Dear Ingrid,

Your question is which temperature patterns the thickness soft sensor should keep. The sensor predicts the oxide thickness on one monitor wafer per run from three furnace temperatures, and the candidates for deletion are the principal components of the temperature data. The size of a component's eigenvalue does not settle the matter. What counts is the thickness signal the component carries, compared with the noise of one reading. Below I infer both from a table of runs and carry the errors through to the decision.

\section*{The data and the questions}

The values in the table are made for this exercise. Eight temperature profiles were each run twice. The columns $x_t$, $x_c$, $x_b$ are the offsets of the top, centre and bottom zones from a fixed nominal profile, and $y$, $y'$ are the thicknesses of the two runs, rounded to the nearest $0.1$~nm.

\begin{center}
\begin{tabular}{rrrrrr}
profile & $x_t$ (K) & $x_c$ (K) & $x_b$ (K) & $y$ (nm) & $y'$ (nm)\\
\hline
1 & $10$ & $4$ & $4$ & $51.0$ & $50.4$\\
2 & $8$ & $8$ & $2$ & $51.7$ & $51.7$\\
3 & $4$ & $4$ & $10$ & $50.5$ & $51.0$\\
4 & $2$ & $8$ & $8$ & $51.6$ & $51.4$\\
5 & $-2$ & $-8$ & $-8$ & $48.3$ & $48.7$\\
6 & $-4$ & $-4$ & $-10$ & $49.6$ & $48.9$\\
7 & $-8$ & $-8$ & $-2$ & $48.2$ & $48.7$\\
8 & $-10$ & $-4$ & $-4$ & $48.7$ & $49.7$
\end{tabular}
\end{center}

Three things are to be inferred: the thickness response to each principal component, the noise variance of a reading, and the components whose deletion lowers the prediction error at these same profiles.

\section*{Model and conventions}

Stack the $n=16$ thicknesses in a vector $y$ and the offsets in an $n\times 3$ matrix $X$. Each column of $X$ sums to zero. The model is
\begin{equation}
y=\mu\mathbf 1+X\beta+\varepsilon,\qquad
\mathrm E\,\varepsilon=0,\qquad \mathrm{Cov}\,\varepsilon=s^2 I .
\label{model}
\end{equation}
The design is fixed: the recorded offsets are the predictors themselves and carry no error, and expectations run over $\varepsilon$ alone. For variances of squared quantities and for probabilities I shall also take $\varepsilon$ to be normal.

Let $v_i$ be the orthonormal eigenvectors of $X^{T}X$, with eigenvalues $L_i>0$, and let $a_i=v_i^{T}\beta$ be the true response along $v_i$. Here $L_i$ belongs to $X^{T}X$ itself. If your software reports eigenvalues $\ell_i$ of the sample covariance matrix $X^{T}X/(n-1)$, then $L_i=(n-1)\ell_i$.

The vectors $u_i=Xv_i/\sqrt{L_i}$ are orthonormal, and they are orthogonal to $\mathbf 1$ because the columns of $X$ sum to zero. The noise-free thicknesses are therefore
\begin{equation}
m=\mu\mathbf 1+\sum_{i=1}^{3}\sqrt{L_i}\,a_i\,u_i ,
\label{mean}
\end{equation}
and the data enter through the projections
\begin{equation}
z_i=u_i^{T}y=\sqrt{L_i}\,a_i+u_i^{T}\varepsilon .
\label{z}
\end{equation}
Each $z_i$ has mean $\sqrt{L_i}\,a_i$ and variance $s^2$, and different $z_i$ are uncorrelated. The least-squares estimate is $\hat a_i=z_i/\sqrt{L_i}$. Deleting one component leaves the other estimates unchanged.

\section*{What a deletion changes}

Let $\mathcal K$ be the set of components kept. The prediction at the design points is
\begin{equation}
\hat m=\bar y\,\mathbf 1+\sum_{i\in\mathcal K}z_i u_i .
\label{pred}
\end{equation}
Subtract \eqref{mean} and use orthogonality. The mean level contributes $n\,\mathrm{Var}(\bar y)=s^2$, each kept component contributes the variance of $z_i$, and each deleted one contributes its missing signal:
\begin{equation}
\mathrm E\,\|\hat m-m\|^2=s^2+\sum_{i\in\mathcal K}s^2+\sum_{i\notin\mathcal K}L_i a_i^2 .
\label{risk}
\end{equation}
Moving component $i$ from the kept to the deleted set changes this sum by
\begin{equation}
D_i=L_i a_i^2-s^2 .
\label{D}
\end{equation}
Deletion lowers the summed error if and only if $L_i a_i^2<s^2$. The eigenvalue enters through the product $L_i a_i^2$, so a small $L_i$ with a large enough $a_i$ calls for retention, and a large $L_i$ with a small enough $a_i$ calls for deletion. If you score the sensor against fresh readings at the same profiles, with independent noise of the same variance, both sums grow by $ns^2$ and $D_i$ stays the same.

\section*{From the table to the parameters}

The offsets give
\begin{equation}
X^{T}X=\begin{pmatrix}
736 & 544 & 448\\
544 & 640 & 544\\
448 & 544 & 736
\end{pmatrix}\mathrm{K^2},
\label{gram}
\end{equation}
in the order top, centre, bottom. Multiplication confirms the eigenvectors
\begin{equation}
v_1=\frac{1}{\sqrt3}\begin{pmatrix}1\\1\\1\end{pmatrix},\quad
v_2=\frac{1}{\sqrt2}\begin{pmatrix}1\\0\\-1\end{pmatrix},\quad
v_3=\frac{1}{\sqrt6}\begin{pmatrix}1\\-2\\1\end{pmatrix}.
\label{vecs}
\end{equation}
I call them the common shift, the tilt and the bow. Reversing the sign of $v_i$ reverses $a_i$ and leaves $D_i$ alone.

The noise variance comes from what the full fit leaves over. The residual vector is the projection of $\varepsilon$ onto the space orthogonal to $\mathbf 1,u_1,u_2,u_3$, which has $\nu=n-4=12$ dimensions. Its squared length $Q$ has mean $\nu s^2$, so
\begin{equation}
\hat s^2=\frac{Q}{\nu},\qquad
Q=\|y-\bar y\mathbf 1\|^2-\sum_{i=1}^{3}z_i^2
\label{s2}
\end{equation}
is unbiased. The table gives $Q=1.32~\mathrm{nm^2}$, hence $\hat s^2=0.110~\mathrm{nm^2}$ and $\hat s=0.332$~nm. The mean thickness is $\bar y=50.01$~nm.

From \eqref{z}, the standard error of $\hat a_i$ is $s/\sqrt{L_i}$, estimated by $\hat s/\sqrt{L_i}$. The results are as follows.

\begin{center}
\begin{tabular}{lrrrr}
component & $L_i$ ($\mathrm{K^2}$) & $z_i$ (nm) & $\hat a_i$ (pm/K) & std.\ error (pm/K)\\
\hline
1, shift & $1728$ & $4.62$ & $111$ & $7.99$\\
2, tilt & $288$ & $0.125$ & $7.37$ & $19.6$\\
3, bow & $96$ & $-1.62$ & $-166$ & $33.9$
\end{tabular}
\end{center}

The bow has the smallest eigenvalue, yet its projection $z_3$ is larger in magnitude than $z_2$. The tilt response is smaller than its own standard error.

\section*{Estimating the change without bias}

It is tempting to put $\hat a_i$ and $\hat s^2$ straight into \eqref{D}. That overstates the signal, because the square of a noisy number contains the noise:
\begin{equation}
\mathrm E\,z_i^2=L_i a_i^2+s^2 .
\label{bias}
\end{equation}
One $s^2$ must be subtracted to recover $L_i a_i^2$, and a second one because \eqref{D} asks for it. The unbiased estimate is
\begin{equation}
\hat D_i=z_i^2-2\hat s^2 .
\label{Dhat}
\end{equation}
In terms of the ratio $t_i=|z_i|/\hat s$, the estimated change is negative when $t_i^2<2$, while the true change is negative when $L_i a_i^2/s^2<1$. The two thresholds differ because the first applies to a noisy quantity and the second to a true one.

The data give
\begin{equation}
\hat D_1=21.2~\mathrm{nm^2},\quad
\hat D_2=-0.205~\mathrm{nm^2},\quad
\hat D_3=2.42~\mathrm{nm^2}.
\label{Dvals}
\end{equation}
The estimates favour deleting the tilt and keeping the shift and the bow. A rule that deletes the component with the smallest eigenvalue would remove the bow instead, at an estimated cost of $\hat D_3$.

The value of $\hat D_2$ needs one correction in its reading. Since $L_2a_2^2\ge0$, the true $D_2$ cannot lie below $-s^2$, but $\hat D_2$ lies below $-\hat s^2$. The nearest admissible value is $-\hat s^2$, which corresponds to no tilt response at all. By \eqref{risk} the full fit has summed error $4s^2$, so deleting the tilt can save at most one quarter of it.

\section*{How reading noise reaches the decision}

For normal noise, $z_i$ and $\hat s^2$ are independent, because they are built from orthogonal projections of $\varepsilon$. Write $z_i=\sqrt{L_i}\,a_i+s\xi$ with $\xi$ standard normal. Then
\begin{equation}
z_i^2-\mathrm E\,z_i^2=2\sqrt{L_i}\,a_i s\,\xi+s^2(\xi^2-1).
\label{fluct}
\end{equation}
The two terms are uncorrelated, since $\mathrm E\,\xi^3=\mathrm E\,\xi=0$, and $\mathrm{Var}(\xi^2)=2$. The variance of $z_i^2$ is thus $4L_ia_i^2s^2+2s^4$. The ratio $Q/s^2$ is a chi-squared variable with $\nu$ degrees of freedom, so $\mathrm{Var}(\hat s^2)=2s^4/\nu$. Together,
\begin{equation}
\mathrm{Var}(\hat D_i)=4L_i a_i^2 s^2+2s^4+\frac{8s^4}{\nu}.
\label{varD}
\end{equation}

For the bow I replace $L_3a_3^2$ by its unbiased estimate $z_3^2-\hat s^2$ and $s^2$ by $\hat s^2$. The standard error of $\hat D_3$ is then $1.07~\mathrm{nm^2}$. For the tilt the same replacement would put a negative number in place of a square, so I evaluate \eqref{varD} on the boundary $L_2a_2^2=s^2$, where deletion makes no difference. The standard error there is $\hat s^2\sqrt{6+8/\nu}=0.285~\mathrm{nm^2}$, which exceeds $|\hat D_2|$.

The distribution of $z_i^2$ is skewed, so a probability is more informative than a standard error. Let $\lambda_i=L_ia_i^2/s^2$ and $w=\hat s/s$. The density of $w$ follows from the chi-squared law:
\begin{equation}
f(w)=\frac{2(\nu/2)^{\nu/2}}{\Gamma(\nu/2)}\,w^{\nu-1}e^{-\nu w^2/2}.
\label{fw}
\end{equation}
At the boundary $\lambda_i=1$, $|z_i|/s$ is the magnitude of a normal variable with mean of magnitude 1 and unit variance. The probability of a ratio no larger than $t$ is therefore
\begin{equation}
P(t)=\int_0^\infty f(w)\,\frac12\left[\mathrm{erf}\frac{tw-1}{\sqrt2}+\mathrm{erf}\frac{tw+1}{\sqrt2}\right]dw .
\label{P}
\end{equation}
For a general mean $\delta=\sqrt{\lambda_i}$, the chance that the normal variable lies between $-k$ and $k$ has the derivative $\varphi(k+\delta)-\varphi(k-\delta)$ with respect to $\delta$, where $\varphi$ is the standard normal density. This is negative for $k,\delta>0$. Small ratios thus become less likely as $\lambda_i$ grows, and the boundary is the hardest case to exclude on either side.

For the tilt, suppose that deletion does not help, $\lambda_2\ge1$. A ratio as small as the observed $t_2=0.377$ then has probability at most $P(t_2)=18\,\%$. For the bow, suppose that deletion does no harm, $\lambda_3\le1$. A ratio as large as the observed $t_3=4.89$ then has probability at most $1-P(t_3)=0.27\,\%$. With a test level of $5\,\%$ for each statement, the recorded data establish that the bow should stay. They favour deleting the tilt but do not establish it.

The curve of $1-P(t)$ falls below the test level before $t$ reaches the bow's ratio $t_3$. It is plotted together with $P(t)$ on a logarithmic scale, both at the boundary $\lambda_i=1$ with $\nu=12$ and with the test level at $5\,\%$. At the tilt's ratio $t_2$, the curve of $P(t)$ lies above that level, so the tilt's case stays open.

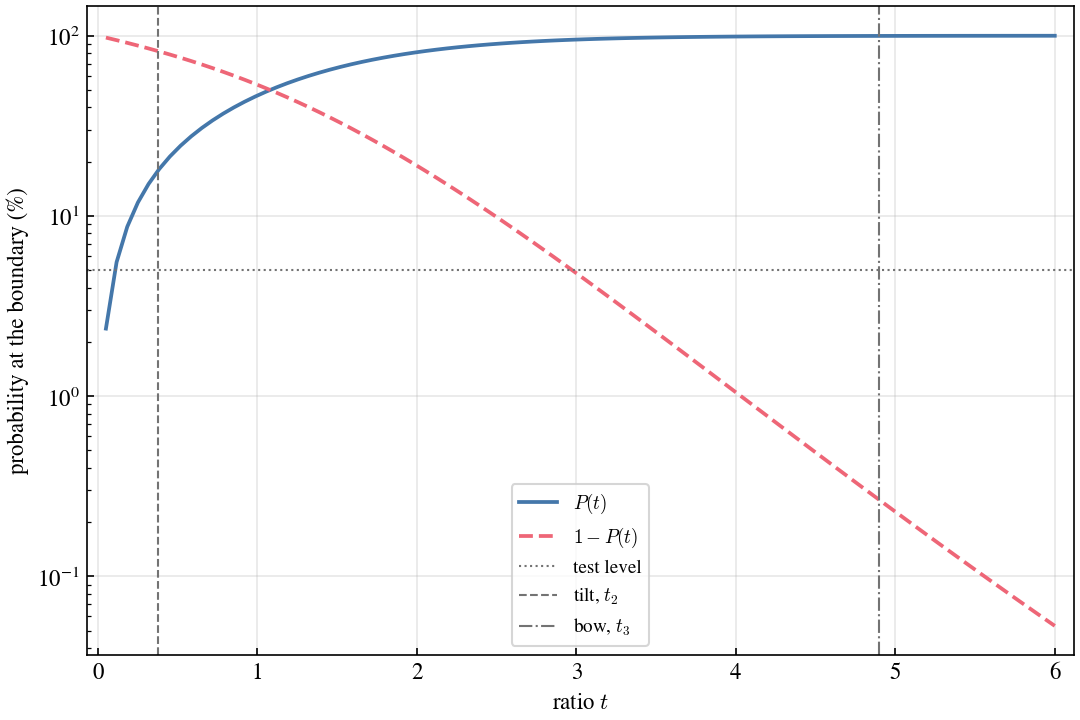

\section*{How rounding reaches the decision}

Each unrounded thickness differs from the recorded one by at most $h=0.05$~nm. Collect these differences in a vector $\eta$, whose length is at most $h\sqrt n$. By the Cauchy--Schwarz inequality,
\begin{equation}
|\Delta z_i|=|u_i^{T}\eta|\le h\sqrt n=0.20~\mathrm{nm},
\label{round}
\end{equation}
and $\hat a_i$ shifts by at most $h\sqrt{n/L_i}$. In the order of the table, these bounds are $4.81$, $11.8$ and $20.4$~pm/K. The residual vector shifts by a projection of $\eta$, so the triangle inequality limits the change of $\sqrt Q$ to the same $h\sqrt n$.

Now take the least favourable combination for each decision. For the tilt,
\begin{equation}
\hat D_2\le(|z_2|+h\sqrt n)^2-\frac{2}{\nu}\left(\sqrt Q-h\sqrt n\right)^2=-0.0448~\mathrm{nm^2},
\label{up}
\end{equation}
and for the bow,
\begin{equation}
\hat D_3\ge(|z_3|-h\sqrt n)^2-\frac{2}{\nu}\left(\sqrt Q+h\sqrt n\right)^2=1.73~\mathrm{nm^2}.
\label{lo}
\end{equation}
Neither estimate can change sign through rounding. The corresponding lower bound for the shift is higher still, because $|z_1|>|z_3|$. Rounding can lower the bow's ratio to no less than $3.66$, for which $1-P$ is $1.8\,\%$. The bow therefore passes the test at the chosen level wherever the unrounded readings lie within their intervals.

\section*{The sensor to use next}

With the tilt deleted, the top and bottom zones share one coefficient:
\begin{equation}
\hat y=\bar y+b_c x_c+b_e(x_t+x_b),\quad
b_c=\frac{\hat a_1}{\sqrt3}-\frac{2\hat a_3}{\sqrt6},\quad
b_e=\frac{\hat a_1}{\sqrt3}+\frac{\hat a_3}{\sqrt6}.
\label{sensor}
\end{equation}
The estimates $\hat a_1$ and $\hat a_3$ are uncorrelated, so
\begin{equation}
\mathrm{Var}(b_c)=s^2\left(\frac{1}{3L_1}+\frac{2}{3L_3}\right),\qquad
\mathrm{Var}(b_e)=s^2\left(\frac{1}{3L_1}+\frac{1}{6L_3}\right).
\label{varb}
\end{equation}
The result is $b_c=200$~pm/K with standard error $28.0$~pm/K, and $b_e=-3.47$~pm/K with standard error $14.6$~pm/K. The end-zone coefficient is smaller in magnitude than its standard error. Deleting the bow would have forced $b_c=b_e$ and lost this contrast between the centre and the ends.

Two consequences matter for your next runs. First, \eqref{D} compares predictors whose components are fixed before the thicknesses are measured. If the same readings choose the components and fit the coefficients, the choice itself fluctuates with $z_2$, and \eqref{D} no longer gives the change in error. So settle the choice with the present table, then refit $\bar y$, $b_c$ and $b_e$ on new runs at the same sixteen profile settings. With independent new noise, \eqref{D} applies to that refit.

Second, the choice depends on how many runs you fit. Repeating the whole design $r$ times multiplies every $L_i$ by $r$ and leaves $a_i$ and $s^2$ unchanged, so
\begin{equation}
D_i(r)=rL_i a_i^2-s^2 .
\label{rep}
\end{equation}
Any component with $a_i\ne0$ earns its place once $r>s^2/(L_ia_i^2)$. If the true tilt response and noise were equal to their estimates here, the tilt should return when the fit uses more than about $110$ runs. Until then, keep the shift and the bow, and leave the tilt out on the understanding that the evidence for doing so is an estimate and not yet a proof.

Yours,

Henrik